\section{Equimolar surface and surface of tension of a drop}

A curved liquid--vapour interface can be described by dividing surfaces of different radii. This section derives how the tension and the Laplace equation change between two of them, the equimolar surface and the surface of tension. Spheres and cylinders are treated together, since both shapes occur as liquid domains in a periodic box.

\subsection{Premises and conventions}

A one-component fluid at temperature $T$ fills a periodic box of volume $V$. It contains one liquid domain surrounded by vapour, with the centre or axis of the domain held fixed. The domain is either a sphere or a straight cylinder that spans the box along an edge of length $L$. The following premises are used.

\begin{enumerate}
\item The domain is in equilibrium with the vapour at a common chemical potential $\mu$. Bulk vapour separates a sphere from all its periodic images, and a cylinder from those beside it.
\item $p_l,\rho_l$ and $p_v,\rho_v$ are the pressures and number densities of bulk liquid and bulk vapour at the same $T$ and $\mu$. The differences $\Delta p=p_l-p_v$ and $\Delta\rho=\rho_l-\rho_v$ are positive.
\item At fixed $T$ the equilibrium domains form a smooth one-parameter family, along which the radius of either dividing surface can serve as coordinate.
\end{enumerate}

An index $k$ distinguishes the shapes: $k=2$ for the sphere and $k=1$ for the cylinder. A dividing surface of radius $R$ has area and enclosed volume
\begin{equation}
A(R)=aR^{k},\qquad V_R=\frac{aR^{k+1}}{k+1},
\label{eq:geometry}
\end{equation}
with $a=4\pi$ for the sphere and $a=2\pi L$ for the cylinder. Therefore
\begin{equation}
\frac{dV_R}{dR}=A,\qquad \frac{dA}{dR}=\frac{kA}{R}.
\label{eq:geomder}
\end{equation}

Let $F$ be the Helmholtz free energy, $N$ the number of molecules and $\Omega=F-\mu N$ the grand potential of the equilibrium state. The tension $\gamma[R]$ belonging to the dividing surface $R$ is defined by
\begin{equation}
\Omega=-p_lV_R-p_v(V-V_R)+\gamma[R]A(R).
\label{eq:omega}
\end{equation}
Square brackets mark a dependence on the chosen surface within one physical state. The derivative $[d\gamma/dR]$ is accordingly \emph{notional}: the dividing surface moves while the fluid stays as it is.

\subsection{Tension as a function of the dividing surface}

Define the excess $W=\Omega+p_vV$. Equation (\ref{eq:omega}) becomes
\begin{equation}
\gamma[R]A(R)=W+\Delta p\,V_R .
\label{eq:W}
\end{equation}
Neither $W$ nor $\Delta p$ depends on the choice of $R$. Differentiation of (\ref{eq:W}) in a fixed state, with (\ref{eq:geomder}), and division by $A$ give the generalized Laplace equation
\begin{equation}
\Delta p=\frac{k\gamma[R]}{R}+\left[\frac{d\gamma}{dR}\right].
\label{eq:laplace}
\end{equation}
Division of (\ref{eq:W}) by $A$ gives the tension itself,
\begin{equation}
\gamma[R]=\frac{W}{aR^{k}}+\frac{\Delta p\,R}{k+1}.
\label{eq:gammaW}
\end{equation}

Take $W>0$ as a further premise. The first term then falls with $R$ and the second rises. Setting the notional derivative to zero yields one positive radius $R_s$, given by
\begin{equation}
R_s^{k+1}=\frac{k(k+1)W}{a\,\Delta p}.
\label{eq:Rs}
\end{equation}
This defines the surface of tension, and $\gamma_s=\gamma[R_s]$. Since the notional derivative vanishes there, (\ref{eq:laplace}) takes the simple form
\begin{equation}
\Delta p=\frac{k\gamma_s}{R_s}.
\label{eq:laplaces}
\end{equation}
From (\ref{eq:Rs}) and (\ref{eq:laplaces}), $W/a=\gamma_sR_s^{k}/(k+1)$. Inserting this and (\ref{eq:laplaces}) into (\ref{eq:gammaW}) produces
\begin{equation}
\gamma[R]=\frac{\gamma_s}{k+1}\left[\left(\frac{R_s}{R}\right)^{k}+k\,\frac{R}{R_s}\right],
\label{eq:gammaR}
\end{equation}
whose notional derivative is
\begin{equation}
\left[\frac{d\gamma}{dR}\right]=\frac{k\gamma_s}{(k+1)R_s}\left[1-\left(\frac{R_s}{R}\right)^{k+1}\right].
\label{eq:notional}
\end{equation}
It is negative for $R<R_s$ and positive for $R>R_s$, so $\gamma_s$ is the minimum of $\gamma[R]$.

The tension $\gamma[R]$, divided by $\gamma_s$, is plotted against $R/R_s$ for a sphere and a cylinder, with the physical state of each domain held fixed. Both curves have their minimum at the surface of tension, and away from it the curve of the sphere lies above that of the cylinder.

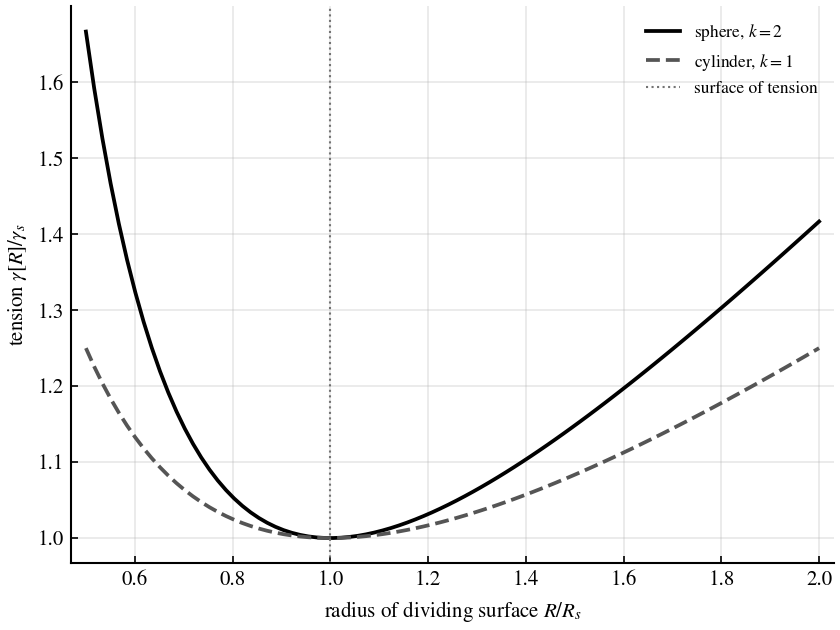

\subsection{The equimolar surface}

The adsorption $\Gamma[R]$ is the excess number of molecules per area, defined by
\begin{equation}
N=\rho_lV_R+\rho_v(V-V_R)+\Gamma[R]A(R).
\label{eq:N}
\end{equation}
The equimolar radius $R_e$ is the one for which $\Gamma[R_e]=0$. With $V_e$ the volume enclosed by this surface,
\begin{equation}
N-\rho_vV=\Delta\rho\,V_e .
\label{eq:Ve}
\end{equation}
Subtracting the two descriptions of $N$ gives, for any other surface,
\begin{equation}
\Gamma[R]A(R)=\Delta\rho\,(V_e-V_R).
\label{eq:Gamma}
\end{equation}

Write $\gamma_e=\gamma[R_e]$ and $\ell=R_e-R_s$. To compare the tensions, set $R=R_s(1+x)$ in (\ref{eq:gammaR}). The binomial series is
\begin{equation}
(1+x)^{-k}=1-kx+\frac{k(k+1)}{2}x^2+O(x^3).
\end{equation}
The linear terms in (\ref{eq:gammaR}) cancel. With $x=\ell/R_s$ the remainder is
\begin{equation}
\gamma_e-\gamma_s=\frac{k}{2}\,\gamma_s\left(\frac{\ell}{R_s}\right)^2+O\!\left(\gamma_s\frac{\ell^3}{R_s^3}\right).
\label{eq:difference}
\end{equation}
The coefficient is $1$ for a sphere and $1/2$ for a cylinder. The two tensions of one state thus differ in second order, although the two radii differ in first order.

\subsection{From the notional to the physical derivative}

Now let the physical state change. Molecules are added at fixed $T$ and fixed box, and the domain passes through its equilibrium states. No work is done on the box, so $dF=\mu\,dN$ and
\begin{equation}
d\Omega=-N\,d\mu .
\label{eq:dOmega}
\end{equation}
The bulk phases obey the isothermal Gibbs--Duhem relations $dp_l=\rho_l\,d\mu$ and $dp_v=\rho_v\,d\mu$, hence $d\Delta p=\Delta\rho\,d\mu$. With (\ref{eq:Ve}) the excess changes by
\begin{equation}
dW=-N\,d\mu+V\rho_v\,d\mu=-\Delta\rho\,V_e\,d\mu=-V_e\,d\Delta p .
\label{eq:dW}
\end{equation}

Apply (\ref{eq:W}) at the equimolar surface of each state and take the physical differential:
\begin{equation}
d(\gamma_eA_e)=dW+V_e\,d\Delta p+\Delta p\,dV_e=\Delta p\,dV_e .
\end{equation}
The two terms with $d\Delta p$ have cancelled. Division by $A_e\,dR_e$ and use of (\ref{eq:geomder}) lead to
\begin{equation}
\Delta p=\frac{k\gamma_e}{R_e}+\frac{d\gamma_e}{dR_e}.
\label{eq:physical}
\end{equation}
Comparison with (\ref{eq:laplace}) at $R=R_e$ proves
\begin{equation}
\left[\frac{d\gamma}{dR}\right]_{R=R_e}=\left(\frac{d\gamma_e}{dR_e}\right)_T .
\label{eq:equality}
\end{equation}
The left side moves a mathematical surface in one state. The right side compares domains of different size.

The same steps at the surface of tension leave a term over. There the physical differential of (\ref{eq:W}) is
\begin{equation}
d(\gamma_sA_s)=-(V_e-V_s)\,d\Delta p+\Delta p\,A_s\,dR_s .
\end{equation}
Since $d(\gamma_sA_s)=A_s\,d\gamma_s+(k\gamma_sA_s/R_s)\,dR_s$, equation (\ref{eq:laplaces}) removes the terms in $dR_s$, and
\begin{equation}
d\gamma_s=-t\,d\Delta p,\qquad t=\frac{V_e-V_s}{A_s}.
\label{eq:adsorption}
\end{equation}
By (\ref{eq:Gamma}) this is the Gibbs adsorption equation $d\gamma_s=-\Gamma_s\,d\mu$. The notional derivative vanishes at $R_s$, but the physical derivative does not vanish when $\Gamma_s$ and $d\mu/dR_s$ are nonzero.

\subsection{Expansion in curvature}

To reach the planar limit, the box must grow with the domain. Adding a region of bulk vapour at the same $T$ and $\mu$ changes $\Omega$ by $-p_v$ times the added volume, and so leaves $W$ unchanged. For a cylinder, $W$ is proportional to its length, so $W/a$ is unchanged by lengthening. The relation between $\gamma_e$ and $R_e$ is therefore independent of the box under the stated premises, and it can be followed to large radii.

Assume that, at fixed $T$ and for large radius, $\gamma_e\to\gamma_\infty>0$ and
\begin{equation}
\ell=R_e-R_s=\delta+O(R_e^{-1}).
\label{eq:tolman}
\end{equation}
The constant $\delta$ is the planar Tolman length, positive when the equimolar surface lies on the vapour side of the surface of tension. By (\ref{eq:difference}), $\gamma_s$ also tends to $\gamma_\infty$.

Evaluate (\ref{eq:notional}) at $R_e$, where $R_s/R_e=1-\ell/R_e$. The bracket equals $(k+1)\ell/R_e+O(R_e^{-2})$, and (\ref{eq:equality}) gives
\begin{equation}
\frac{d\gamma_e}{dR_e}=\frac{k\gamma_s\ell}{R_sR_e}+O(R_e^{-3}).
\end{equation}
The right side is of order $R_e^{-2}$. Integration from infinity shows that $\gamma_e$, and with it $\gamma_s$, equals $\gamma_\infty+O(R_e^{-1})$. Replacing $\gamma_s$, $\ell$ and $R_s$ by $\gamma_\infty$, $\delta$ and $R_e$ then changes the right side in third order, so that
\begin{equation}
\frac{d\gamma_e}{dR_e}=\frac{k\gamma_\infty\delta}{R_e^{2}}+O(R_e^{-3}).
\label{eq:slope}
\end{equation}
A second integration from infinity yields
\begin{equation}
\gamma_e=\gamma_\infty\left(1-\frac{k\delta}{R_e}\right)+O(R_e^{-2}).
\label{eq:gammae}
\end{equation}

Insert (\ref{eq:slope}) and (\ref{eq:gammae}) into (\ref{eq:physical}). The second-order contributions are $-k^2\gamma_\infty\delta/R_e^2$ from the tension and $+k\gamma_\infty\delta/R_e^2$ from its derivative. Together they give
\begin{equation}
\Delta p=\frac{k\gamma_\infty}{R_e}\left[1-\frac{(k-1)\delta}{R_e}\right]+O(R_e^{-3}).
\label{eq:pe}
\end{equation}
To change the radius, use $1/R_e=1/R_s-\delta/R_s^2+O(R_s^{-3})$. The first term of (\ref{eq:pe}) contributes a further $-k\gamma_\infty\delta/R_s^2$, and
\begin{equation}
\Delta p=\frac{k\gamma_\infty}{R_s}\left[1-\frac{k\delta}{R_s}\right]+O(R_s^{-3}).
\label{eq:ps}
\end{equation}
For the spherical drop these are
\begin{equation}
\Delta p=\frac{2\gamma_\infty}{R_e}\left(1-\frac{\delta}{R_e}\right)
=\frac{2\gamma_\infty}{R_s}\left(1-\frac{2\delta}{R_s}\right)
\label{eq:sphere}
\end{equation}
to second order in curvature. For the cylinder,
\begin{equation}
\Delta p=\frac{\gamma_\infty}{R_e}
=\frac{\gamma_\infty}{R_s}\left(1-\frac{\delta}{R_s}\right)
\label{eq:cylinder}
\end{equation}
to the same order. In the equimolar description of a cylinder, the change of tension and the derivative term cancel.

The adsorption equation gives a second route to (\ref{eq:ps}). Substituting $\Delta p=k\gamma_s/R_s$ into (\ref{eq:adsorption}) and collecting the derivatives of $\gamma_s$,
\begin{equation}
\left(1+\frac{kt}{R_s}\right)\frac{d\gamma_s}{dR_s}=\frac{kt\gamma_s}{R_s^2}.
\end{equation}
Since $t=\delta+O(R_s^{-1})$, integration from infinity gives $\gamma_s=\gamma_\infty(1-k\delta/R_s)+O(R_s^{-2})$. With (\ref{eq:laplaces}) this reproduces (\ref{eq:ps}).

It remains to show that both shapes share one $\delta$. Assume that $\gamma_e$ at fixed $T$ is a symmetric function of the principal curvatures $c_1$ and $c_2$, differentiable at zero. Symmetry makes its two first derivatives at zero equal, so for some constant $b$ the linear part is
\begin{equation}
\gamma_e\simeq\gamma_\infty-b\,(c_1+c_2).
\end{equation}
The curvature sum is $k/R_e$ for both shapes. Comparison with (\ref{eq:gammae}) gives $\delta=b/\gamma_\infty$ for each.

\subsection{Illustration: spherical and cylindrical CO$_2$ domains}

Consider a model of liquid CO$_2$ domains in their vapour at one fixed temperature, in a cubic periodic box of edge $L=18$ nm. The planar tension $\gamma_\infty=0.01$ N/m and the Tolman length $\delta=-0.1$ nm are assumed parameters of the model. One equilibrium state contains a sphere and another contains a cylinder.

Choose the two states so that their equimolar surfaces have equal areas and enclose equal volumes. With radii $R_2$ for the sphere and $R_1$ for the cylinder,
\begin{equation}
4\pi R_2^2=2\pi R_1L,\qquad \frac{4\pi}{3}R_2^3=\pi R_1^2L .
\end{equation}
Dividing the second equation by the first gives $R_2/3=R_1/2$. The first then yields
\begin{equation}
R_2=\frac{L}{3},\qquad R_1=\frac{2L}{9}.
\end{equation}
Equations (\ref{eq:slope}), (\ref{eq:gammae}) and (\ref{eq:pe}), without their remainders, give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Sphere & Cylinder\\
\hline
$R_e$ (nm) & 6.0 & 4.0\\
$\gamma_e$ (N/m) & 0.01033 & 0.01025\\
$k\gamma_e/R_e$ (MPa) & 3.4444 & 2.5625\\
$d\gamma_e/dR_e$ (MPa) & -0.0556 & -0.0625\\
$\Delta p$ (MPa) & 3.3889 & 2.5000\\
\hline
\end{tabular}
\end{center}

In the other description, $R_s=R_e-\delta$ to the order used, which is 6.1 nm for the sphere and 4.1 nm for the cylinder. Equation (\ref{eq:ps}) then gives 3.3862 MPa and 2.4985 MPa. These differ from the last row of the table by terms of third order in curvature, which both truncated formulas omit.

The relative difference $(\gamma_e-\gamma_s)/\gamma_s$ follows from the leading term of (\ref{eq:difference}) with $\ell=\delta$. It is 0.0269 percent for the sphere and 0.0297 percent for the cylinder. It cannot be obtained by subtracting the linear formulas for $\gamma_e$ and $\gamma_s$, because their omitted terms are of the same second order.

Finally, (\ref{eq:sphere}) and (\ref{eq:cylinder}) give the ratio of the pressure differences,
\begin{equation}
\frac{\Delta p_{\mathrm{sphere}}}{\Delta p_{\mathrm{cylinder}}}
=\frac{4}{3}\left(1-\frac{3\delta}{L}\right),
\end{equation}
to first order in $\delta/L$. Its value in the model is 1.356. It exceeds $4/3$ because the assumed $\delta$ is negative.